# Working notes: inferring the dopant balance of a gas-doped float zone

## The readings

A silicon crystal of diameter 200 mm grows by the float-zone method from an undoped feed rod while phosphine is blown at the melt. From the phosphorus concentration in the crystal I want the absorption rate, the segregation coefficient and the evaporation coefficient. All readings are made up for this exercise and rounded as data are, so the parameters I infer belong to the model and are not measured properties of silicon.

There are two runs with the same phosphine flow and different growth speeds $v_i$. In run $i$ the concentration first settles at $C_i$. The phosphine is then shut off, and after a further length $d$ = 30 mm of growth the concentration in the new crystal is $C_i'$.

| Run $i$ | $v_i$ (mm/s) | $C_i$ (cm⁻³) | $C_i'$ (cm⁻³) |
|---|---|---|---|
| 1 | 0.025 | 1.13 × 10¹⁴ | 3.56 × 10¹³ |
| 2 | 0.040 | 7.93 × 10¹³ | 2.79 × 10¹³ |

Each concentration has a relative standard uncertainty $\sigma$ = 1 %. Readings of the zone's shape give a melt volume $V$ = 400 cm³ and a free surface $S$ = 450 cm², with relative uncertainties $\sigma_V$ = 5 % and $\sigma_S$ = 5 %. I take all these errors as independent, and I treat the speeds, $d$ and the crystal cross-section $A$ = 314 cm² as free of error.

## The forward model

My premises are these.

- The zone is well mixed, with $C_L$ phosphorus atoms per unit volume. The feed melts at the rate that keeps $V$ constant.
- The crystal freezes with concentration $C_s=kC_L$, and the dopant does not diffuse in the solid. Both concentrations count atoms per volume, so the segregation coefficient $k$ includes any density change on freezing.
- The melt absorbs $F$ phosphorus atoms per unit time, independently of $C_L$. At shut-off this supply drops to zero at once.
- Evaporation removes $eC_L$ atoms per unit area and time, so the evaporation coefficient $e$ has the dimension of a speed.
- The values of $k$, $e$, $S$, $V$ and, with the gas on, $F$ are the same in both runs.

The feed brings no dopant, so counting atoms in the zone gives

$$V\frac{dC_L}{dt}=F-kvA\,C_L-eS\,C_L. \tag{1}$$

For constant $v$ and $F$, the solution written for the crystal is

$$C_s(t)=C_\infty+\left[C_s(0)-C_\infty\right]\exp(-\lambda t),$$

$$C_\infty=\frac{F}{vA+eS/k},\qquad \lambda=\frac{kvA+eS}{V}. \tag{2}$$

Before inverting, I need to know which parameters the crystal can reveal. With

$$u=\frac{eS}{kA},\qquad W=\frac{V}{k},$$

equation (1) becomes

$$W\frac{dC_s}{dt}=F-A(v+u)\,C_s. \tag{3}$$

The five parameters enter through three combinations, $F$, $u$ and $W$. Multiplying $k$, $e$ and $V$ by a common factor leaves (3) unchanged, and so does changing $e$ and $S$ at fixed product. No number of concentration readings can remove these two ambiguities. That is why I need the separate readings of $V$ and $S$.

In these variables $C_\infty=F/[A(v+u)]$ and $\lambda=A(v+u)/W$. Growing the length $d$ takes the time $d/v_i$, and after shut-off the concentration decays toward zero. The readings therefore obey

$$C_i=\frac{F}{A(v_i+u)},\qquad L_i\equiv\ln\frac{C_i}{C_i'}=\frac{Ad\,(v_i+u)}{Wv_i}. \tag{4}$$

## Inversion

I use $C_1$, $C_2$ and $C_1'$ for the three combinations and hold $C_2'$ back as a check. The steady levels satisfy $C_1(v_1+u)=C_2(v_2+u)$, whence

$$u=\frac{C_2v_2-C_1v_1}{C_1-C_2},\qquad F=\frac{A(v_2-v_1)\,C_1C_2}{C_1-C_2}. \tag{5}$$

With $v_2>v_1$, both are positive when $1<C_1/C_2<v_2/v_1$. The concentration ratio is 1.42 and the speed ratio is 1.60, so the data are admissible.

The decay in run 1 has $L_1$ = 1.16, which corresponds to a relaxation time $1/\lambda=d/(v_1L_1)$ = 1040 s. Equation (4) then gives $W$ = 1150 cm³, and the zone's shape supplies the rest:

$$k=\frac{V}{W}=\frac{Vv_1L_1}{Ad\,(v_1+u)},\qquad e=\frac{kAu}{S}. \tag{6}$$

The fraction of the absorbed phosphorus that evaporates again in the steady state of run 1 is

$$\varphi=\frac{eS}{kv_1A+eS}=\frac{u}{v_1+u},$$

which comes to 0.29.

## How the errors carry through

I work to first order in the relative errors $x_i=\delta\ln C_i$, $x_i'=\delta\ln C_i'$, $y_V=\delta\ln V$ and $y_S=\delta\ln S$. From (5), $v_1+u=C_2(v_2-v_1)/(C_1-C_2)$. Its logarithmic differential is

$$\delta\ln(v_1+u)=G\,(x_2-x_1),\qquad G=\frac{C_1}{C_1-C_2}=\frac{v_2+u}{v_2-v_1}.$$

The gain $G$ is 3.35 here. Since $F=AC_1(v_1+u)$ and $\delta\ln(v_1+u)=\varphi\,\delta\ln u$,

$$\delta\ln F=(1-G)\,x_1+G\,x_2,\qquad \delta\ln u=\frac{G}{\varphi}\,(x_2-x_1). \tag{7}$$

The decay contributes $\delta\ln L_1=(x_1-x_1')/L_1$. The reading $C_1$ enters both $L_1$ and $u$, so I collect its coefficients before squaring anything. Equation (6) gives

$$\delta\ln k=\left(G+\frac1{L_1}\right)x_1-G\,x_2-\frac{x_1'}{L_1}+y_V. \tag{8}$$

For the evaporation coefficient, $\delta\ln e=\delta\ln k+\delta\ln u-y_S$. With $H=G/\varphi-G=Gv_1/u$, which is 8.14, this reads

$$\delta\ln e=\left(\frac1{L_1}-H\right)x_1+H\,x_2-\frac{x_1'}{L_1}+y_V-y_S. \tag{9}$$

For independent errors, each relative variance is the sum of the squared coefficients times the variances of the readings:

$$\left(\frac{\sigma_F}{F}\right)^2=\left[(G-1)^2+G^2\right]\sigma^2,\qquad \left(\frac{\sigma_u}{u}\right)^2=\frac{2G^2}{\varphi^2}\,\sigma^2,$$

$$\left(\frac{\sigma_k}{k}\right)^2=\left[\left(G+\frac1{L_1}\right)^2+G^2+\frac1{L_1^2}\right]\sigma^2+\sigma_V^2,$$

$$\left(\frac{\sigma_e}{e}\right)^2=\left[\left(H-\frac1{L_1}\right)^2+H^2+\frac1{L_1^2}\right]\sigma^2+\sigma_V^2+\sigma_S^2.$$

Here $\sigma_F$, $\sigma_u$, $\sigma_k$ and $\sigma_e$ are absolute standard uncertainties. The results are:

| Parameter | Inferred value | Relative uncertainty |
|---|---|---|
| $F$ | 1.25 × 10¹⁴ atoms/s | 4.1 % |
| $u$ | 0.010 mm/s | 16 % |
| $k$ | 0.35 | 7.4 % |
| $e$ | 2.5 × 10⁻⁴ cm/s | 13 % |

Two consequences follow. First, the concentration coefficients sum to one for $F$ and to zero for $u$, $k$ and $e$. A calibration error common to all concentrations therefore passes fully into $F$ and cancels from the other three.

Second, $G$ diverges as the two speeds approach each other, and it falls monotonically toward 1 as $v_2$ grows at fixed $v_1$. For $u$ found by (5) from the two steady levels alone, raising $v_2$ at fixed $v_1$ and $\sigma$ thus cannot bring the relative uncertainty below $\sqrt2\,\sigma/\varphi$ = 4.8 %. 

## The reading I held back

Multiplying the two relations in (4) eliminates $u$:

$$C_iv_iL_i=\frac{kFd}{V}.$$

The model therefore requires the residual

$$R=\ln\frac{C_2v_2L_2}{C_1v_1L_1}$$

to vanish. Its error is

$$\delta R=\left(1+\frac1{L_2}\right)x_2-\frac{x_2'}{L_2}-\left(1+\frac1{L_1}\right)x_1+\frac{x_1'}{L_1}.$$

With $L_2$ = 1.04 and the four terms added in quadrature, I find $R$ = 0.015 ± 0.030. This is within one standard uncertainty of zero, so the data are consistent with a common value of $kF/V$ in the two runs. Because $u$ has cancelled, the check cannot detect a change of $eS$ between them. That part of my premises remains untested.

## Predicting the steady level at another speed

By (7), the errors of $F$ and $u$ have the correlation coefficient

$$\rho=\frac{2G-1}{\sqrt{2\left[(G-1)^2+G^2\right]}},$$

which is 0.985. I can keep this correlation in a prediction by going back to the readings. Since $1/C_\infty$ is linear in $v$,

$$\frac1{C_\infty(v)}=\frac{1-\theta}{C_1}+\frac{\theta}{C_2},\qquad \theta=\frac{v-v_1}{v_2-v_1}.$$

Differentiating gives

$$\delta\ln C_\infty=w_1x_1+w_2x_2,\qquad w_1=(1-\theta)\frac{C_\infty}{C_1},\quad w_2=\theta\,\frac{C_\infty}{C_2}.$$

Between the two speeds the weights are positive and sum to one, so the relative uncertainty $\sigma\sqrt{w_1^2+w_2^2}$ is smaller than that of a single reading.

At $v$ = 0.032 mm/s and the same phosphine flow, I predict $C_\infty$ = 9.43 × 10¹³ cm⁻³ with a relative uncertainty of 0.71 %. Treating the errors of $F$ and $u$ as independent in $\delta\ln C_\infty=\delta\ln F-[u/(v+u)]\,\delta\ln u$ would have given 5.7 %. An overestimate of the absorption comes with an overestimate of the evaporative loss, and the two largely cancel in the steady dopant level.

The growth speed $v$ of the prediction is varied in the plot, which shows the relative uncertainty of $C_\infty$ for the same phosphine flow and the same readings with $\sigma$ = 1 %. With the correlation kept, the uncertainty equals $\sigma$ at $v_1$ = 0.025 mm/s and $v_2$ = 0.040 mm/s, dips below it between them and grows on extrapolation to either side. Treating the errors of $F$ and $u$ as independent overstates it over the whole range shown.

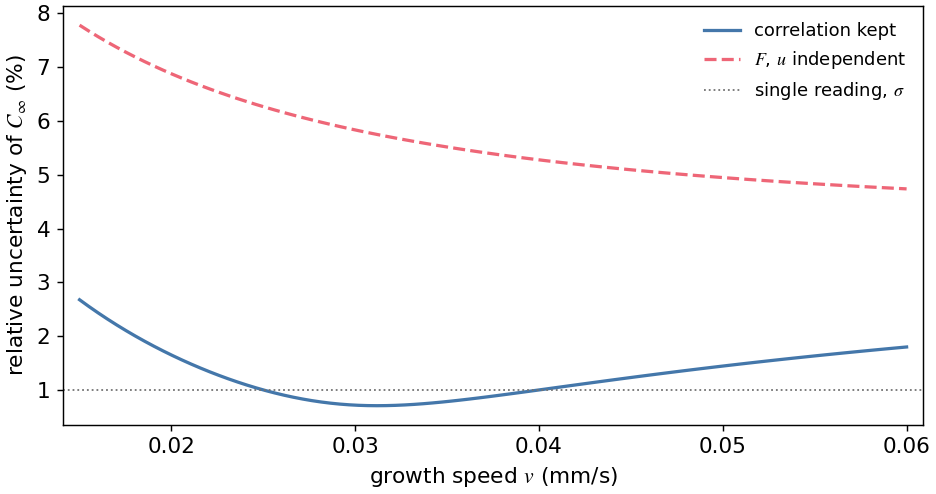

